# Resolving the Kirkwood factor by bond separation

The Kirkwood factor $g$ compares the mean squared dipole of a cluster with that of the same molecules uncorrelated. For four molecules it can be assembled in stages:

$$g(n)=1+\frac12\sum_{m=1}^{n}N_m C_m ,$$

where $N_m$ is the number of pairs separated by $m$ hydrogen bonds, along the shortest path, and $C_m$ is their mean dipole–dipole cosine. An open chain has $N_m=3,2,1$; a closed ring has $4,2,0$. Each step in a curve of $g(n)$ thus isolates one cosine.

The curves below belong to a model alcohol whose C–O dipole component is half its O–H component, an illustrative ratio. Open clusters rotate freely about their hydrogen bonds. In the planar square ring, each alkyl group lies on either side at random.

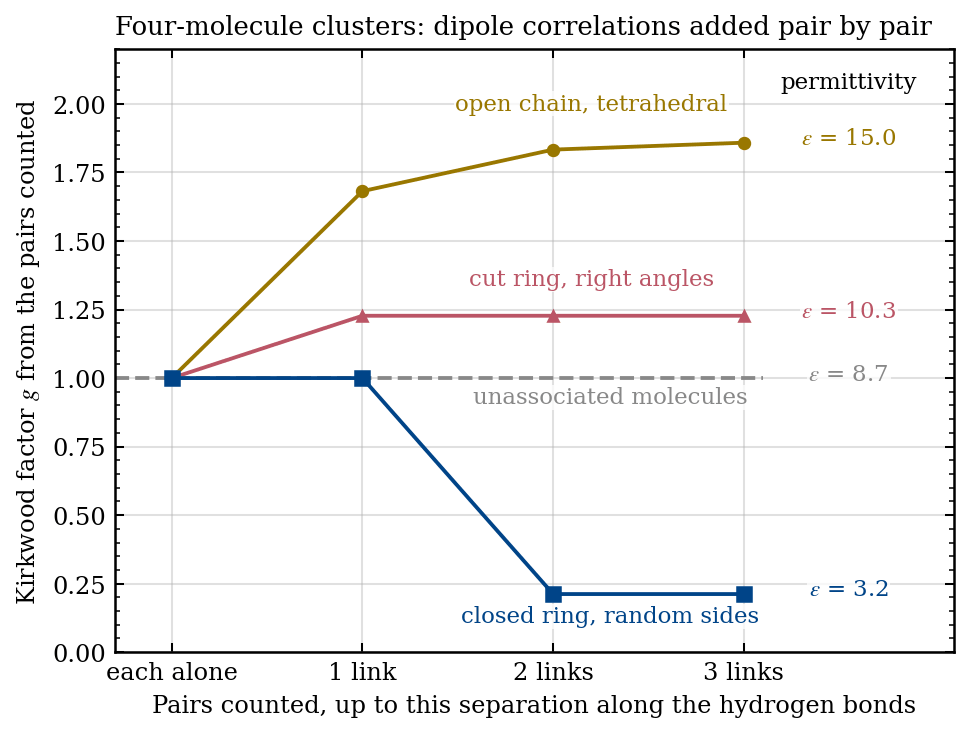

**The olive curve shows how correlation decays.** Its first rise, about 0.68, comes from three pairs, so $C_1\approx0.68/1.5\approx0.45$. The second, about 0.15, comes from two pairs and equals $C_2$ directly. The ratio is close to $1/3$, the cosine between successive links in the tetrahedral chain. Free rotation about a link preserves only the dipole component along it, so each further link multiplies the correlation by this cosine. The last rise should then be only about 0.025, as the nearly level final segment confirms.

**The salmon curve sets that cosine to zero.** With successive links at right angles, neighbours still correlate, but the memory ends there: the curve is level after one link.

**The blue curve adds closure.** The molecular geometry is that of the salmon curve, but the torsions are now fixed by the ring. Follow blue to one link: it has not left the dashed line. In-plane dipole components of neighbours are perpendicular, and the random out-of-plane components average to zero. The whole effect of association appears in the next segment, where the opposite pairs enter. Since $N_2=2$, the depth of that drop is $|C_2|$ itself. In-plane components cancel across the ring; the height left above zero is the out-of-plane fraction of the squared molecular dipole.

A nearest-neighbour estimate of $g$ would therefore assign this ring the permittivity of the unassociated liquid. The right-hand column gives the price of that truncation. Its values follow from the complete $g$ through the Kirkwood–Fröhlich equation, at fixed density, temperature, molecular dipole and high-frequency permittivity, with different clusters uncorrelated.

The steps also show which assumptions carry each result. Hindered torsions would alter the olive rises, and can even bring the chain below $g=1$ for a larger C–O component. Placing all alkyl groups on one side would make the ring's out-of-plane components add, raising its $g$ fourfold. Read off the blue endpoint and multiply: for this dipole ratio, even the one-sided ring stays below the dashed line.